# Period of a W/B₄C multilayer from two Bragg angles

## Problem

A periodic stack of W layers (A) and B₄C layers (B) is examined at grazing incidence with X-rays of wavelength $\lambda$ = 0.154 nm. The grazing angle $\theta$ is measured in vacuum from the surface. The centres of the first and third Bragg reflections lie at

- $\theta_1$ = 0.031537 rad,
- $\theta_3$ = 0.092779 rad,

each with an independent standard uncertainty $u$ = 2 × 10⁻⁵ rad.

The stack is treated as a model system. Its layers have refractive indices $n_j=1-\delta_j$ with the assumed decrements $\delta_A$ = 4.5 × 10⁻⁵ and $\delta_B$ = 8 × 10⁻⁶. The layers are lossless, non-magnetic and homogeneous, the interfaces are sharp, the number of periods is taken as infinite, and the electric field is parallel to the layers (s polarisation). The period is $d=d_A+d_B$, and the thickness fraction of A is $\Gamma=d_A/d$.

1. Derive the Bragg condition to first order in $\delta_A$ and $\delta_B$.
2. Find the period $d$ and the thickness-weighted decrement $D=\Gamma\delta_A+(1-\Gamma)\delta_B$, with their standard uncertainties.
3. Find $\Gamma$ and the two layer thicknesses.
4. Find the error in $d$ that results when refraction is left out, and predict the angle of the second order.

## Solution

### 1. Bragg condition with refraction

**Field in one layer.** Let $k=2\pi/\lambda$, and let $z$ point along the layer normal. The tangential wave number $k\cos\theta$ is the same in all layers. The field in layer $j$ therefore obeys $E''+k^2q_j^2E=0$, with

$$
q_j=\sqrt{n_j^2-\cos^2\theta}=\sqrt{\sin^2\theta-2\delta_j+\delta_j^2}.
$$

For s polarisation $E$ and $E'$ are continuous at each interface. The layer carries the pair $(E,\,E'/k)$ from one face to the other by the matrix

$$
M_j=\begin{pmatrix}\cos\varphi_j & q_j^{-1}\sin\varphi_j\\ -q_j\sin\varphi_j & \cos\varphi_j\end{pmatrix},\qquad \varphi_j=kq_jd_j .
$$

**One period.** The matrix $M_BM_A$ has determinant 1, so its eigenvalues are $\mu$ and $1/\mu$. Half its trace is

$$
T=\cos\varphi_A\cos\varphi_B-\frac12\left(\frac{q_A}{q_B}+\frac{q_B}{q_A}\right)\sin\varphi_A\sin\varphi_B .
$$

With the total phase $\Phi=\varphi_A+\varphi_B$ this becomes

$$
T=\cos\Phi-\eta\,\sin\varphi_A\sin\varphi_B,\qquad \eta=\frac{(q_A-q_B)^2}{2q_Aq_B}.
$$

If $|T|>1$, the eigenvalues are real and differ from $\pm1$. The field that decays with depth then has a real ratio $E'/E$ and carries no mean energy flux along $z$, so the incident flux is reflected in full. These angles form a stop band. The Bragg angle $\theta_m$ is defined here by the midpoint of the stop band on the scale of $\sin\theta$.

**Centre of the stop band.** Set $\Phi=m\pi+\varepsilon$ with a positive integer $m$. Then $\sin\varphi_B=(-1)^m\sin(\varepsilon-\varphi_A)$, and

$$
(-1)^mT=\cos\varepsilon+\eta\,\sin\varphi_A\sin(\varphi_A-\varepsilon).
$$

The band edges satisfy $(-1)^mT=1$, that is

$$
2\sin^2\frac{\varepsilon}{2}=\eta\,\sin\varphi_A\sin(\varphi_A-\varepsilon).
$$

Since $q_A-q_B$ is of first order in the decrements, $\eta$ is of second order. The edges follow as

$$
\varepsilon_\pm=\pm\sqrt{2\eta}\,|\sin\varphi_A|\,\bigl[1+O(\delta)\bigr],
$$

provided that $\sin(m\pi\Gamma)\neq0$, which is the condition for $\sin\varphi_A$ to stay finite as the decrements go to zero. The edges are displaced by equal and opposite amounts in first order. Their midpoint is displaced from $\Phi=m\pi$ in second order. The change of variable from $\Phi$ to $\sin\theta$ is smooth, and its curvature enters through $\varepsilon^2$, again in second order. To first order the centre therefore obeys $\Phi=m\pi$, or

$$
k\,(d_Aq_A+d_Bq_B)=m\pi .
$$

**Expansion.** To first order $q_j=\sin\theta-\delta_j/\sin\theta$. Insertion of this and of $k=2\pi/\lambda$ gives

$$
m\lambda=2d\left(\sin\theta_m-\frac{D}{\sin\theta_m}\right),\qquad D=\Gamma\delta_A+(1-\Gamma)\delta_B .
$$

Because $\sqrt{1-2D/\sin^2\theta}=1-D/\sin^2\theta+O(D^2)$, the same condition to the same order is

$$
\boxed{\,m\lambda=2d\sin\theta_m\sqrt{1-\frac{2D}{\sin^2\theta_m}}\,}
$$

Squaring brings it into a form that is linear in $m^2$:

$$
\sin^2\theta_m=\left(\frac{\lambda}{2d}\right)^2m^2+2D .
$$

The slope contains the period and the intercept contains the mean decrement. Two orders therefore determine both.

### 2. Period and mean decrement

The difference of the equations for $m=3$ and $m=1$ eliminates $D$. Nine times the equation for $m=1$ minus that for $m=3$ eliminates $d$:

$$
d=\frac{\sqrt2\,\lambda}{\sqrt{\sin^2\theta_3-\sin^2\theta_1}},\qquad
D=\frac{9\sin^2\theta_1-\sin^2\theta_3}{16}.
$$

The readings give

- $\sin^2\theta_1$ = 9.9425 × 10⁻⁴,
- $\sin^2\theta_3$ = 0.0085833,
- $\sin^2\theta_3-\sin^2\theta_1$ = 0.0075890.

Hence

$d=\sqrt2\,\lambda/\sqrt{\sin^2\theta_3-\sin^2\theta_1}$ = (0.21779 nm) / 0.087115 = **2.5000 nm**,

$D$ = (0.00894827 − 0.00858327) / 16 = **2.28 × 10⁻⁵**.

Neither result uses the assumed values of $\delta_A$ and $\delta_B$.

**Uncertainties.** Differentiation of the two formulas, with angles in radians, gives

$$
\frac{\partial d}{\partial\theta_1}=\frac{d\,\sin2\theta_1}{2(\sin^2\theta_3-\sin^2\theta_1)},\qquad
\frac{\partial d}{\partial\theta_3}=-\frac{d\,\sin2\theta_3}{2(\sin^2\theta_3-\sin^2\theta_1)},
$$

$$
\frac{\partial D}{\partial\theta_1}=\frac{9\sin2\theta_1}{16},\qquad
\frac{\partial D}{\partial\theta_3}=-\frac{\sin2\theta_3}{16}.
$$

For independent errors the contributions add in quadrature to first order in $u$:

$$
u_d=\frac{d\,u\sqrt{\sin^22\theta_1+\sin^22\theta_3}}{2(\sin^2\theta_3-\sin^2\theta_1)},\qquad
u_D=\frac{u}{16}\sqrt{81\sin^22\theta_1+\sin^22\theta_3}.
$$

The values are $u_d$ = 6.4 × 10⁻⁴ nm and $u_D$ = 7.5 × 10⁻⁷. In relative terms they are 0.026 % of $d$ and 3.3 % of $D$. The two angles fix the period with a smaller relative uncertainty than the mean decrement.

### 3. Thickness fraction and layers

Solving the definition of $D$ for the thickness fraction gives

$$
\Gamma=\frac{D-\delta_B}{\delta_A-\delta_B}.
$$

With the assumed decrements,

$\Gamma$ = (1.481 × 10⁻⁵) / (3.70 × 10⁻⁵) = **0.400**.

The layer thicknesses are

- $d_A=\Gamma d$ = 1.00 nm,
- $d_B=(1-\Gamma)d$ = 1.50 nm.

At fixed $\delta_A$ and $\delta_B$ the angular errors give $u_\Gamma=u_D/(\delta_A-\delta_B)$ = 0.020. The fraction and the two thicknesses rest on the assumed decrements and are results of the model.

For this $\Gamma$ the products $m\Gamma$ with $m=1,2,3$ are 0.400, 0.801 and 1.20. None is an integer, so the condition $\sin(m\pi\Gamma)\neq0$ holds for the three orders.

### 4. Effect of refraction and the second order

Without refraction, order $m$ would yield the apparent period

$$
d_m^{(0)}=\frac{m\lambda}{2\sin\theta_m}=d\,\sqrt{1-\frac{2D}{\sin^2\theta_m}} .
$$

For $D>0$ this is smaller than $d$. The two readings give

- $d_1^{(0)}$ = 2.4420 nm, too small by 0.0580 nm or 2.32 %,
- $d_3^{(0)}$ = 2.4934 nm, too small by 0.00665 nm or 0.266 %.

Both errors exceed five times $u_d$. The error is smaller in the third order because $\sin^2\theta_m$ stands in the denominator of the correction.

Leaving out refraction gives the apparent period $d_m^{(0)}$, which is plotted against the Bragg angle for fixed $d$ = 2.5000 nm and $D$ = 2.28 × 10⁻⁵. The curve rises towards $d$ as the angle grows, and the first-order reading lies much farther below $d$ than the third-order one.

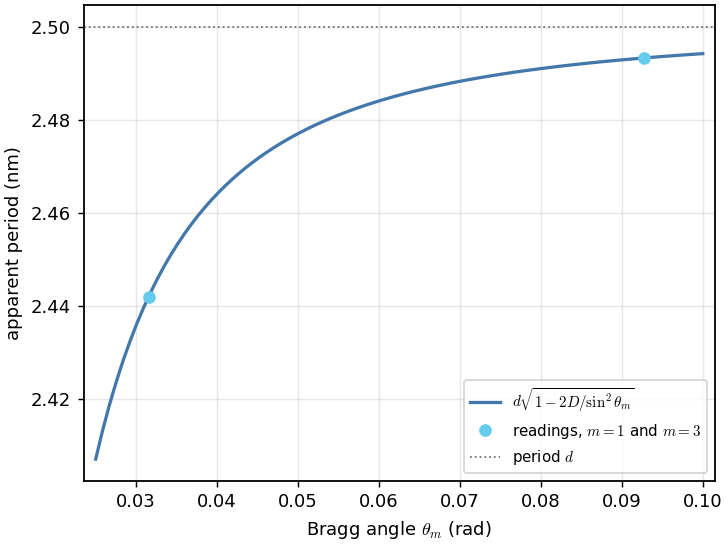

For the second order the linear form gives

$$
\sin\theta_2=\sqrt{\left(\frac{\lambda}{d}\right)^2+2D},
$$

so that $\theta_2$ = **0.062009 rad** = 3.553°. Without the term $2D$ the same period would give 0.061639 rad.

### Check against the full stop bands

The first-order condition can be compared with the edges obtained from $(-1)^mT=1$, without expansion in the decrements. The table uses the values of $d$ and $\Gamma$ found above and the assumed $\delta_A$ and $\delta_B$. The last column is the midpoint of the two numerical edges.

| Order $m$ | $\sin\theta_m$, first-order condition | $\sin\theta_m$, full stop band |
|---|---|---|
| 1 | 0.0315318 | 0.0315285 |
| 2 | 0.0619688 | 0.0619695 |
| 3 | 0.0926460 | 0.0926461 |

In the first order the relative difference between the columns is 1.0 × 10⁻⁴, while refraction changes the apparent period by the fraction 0.0232. The first-order condition thus reproduces the refraction shift of the model stack, and the period is

$d$ = (2.5000 ± 0.0006) nm,

where the stated uncertainty comes from the angular readings.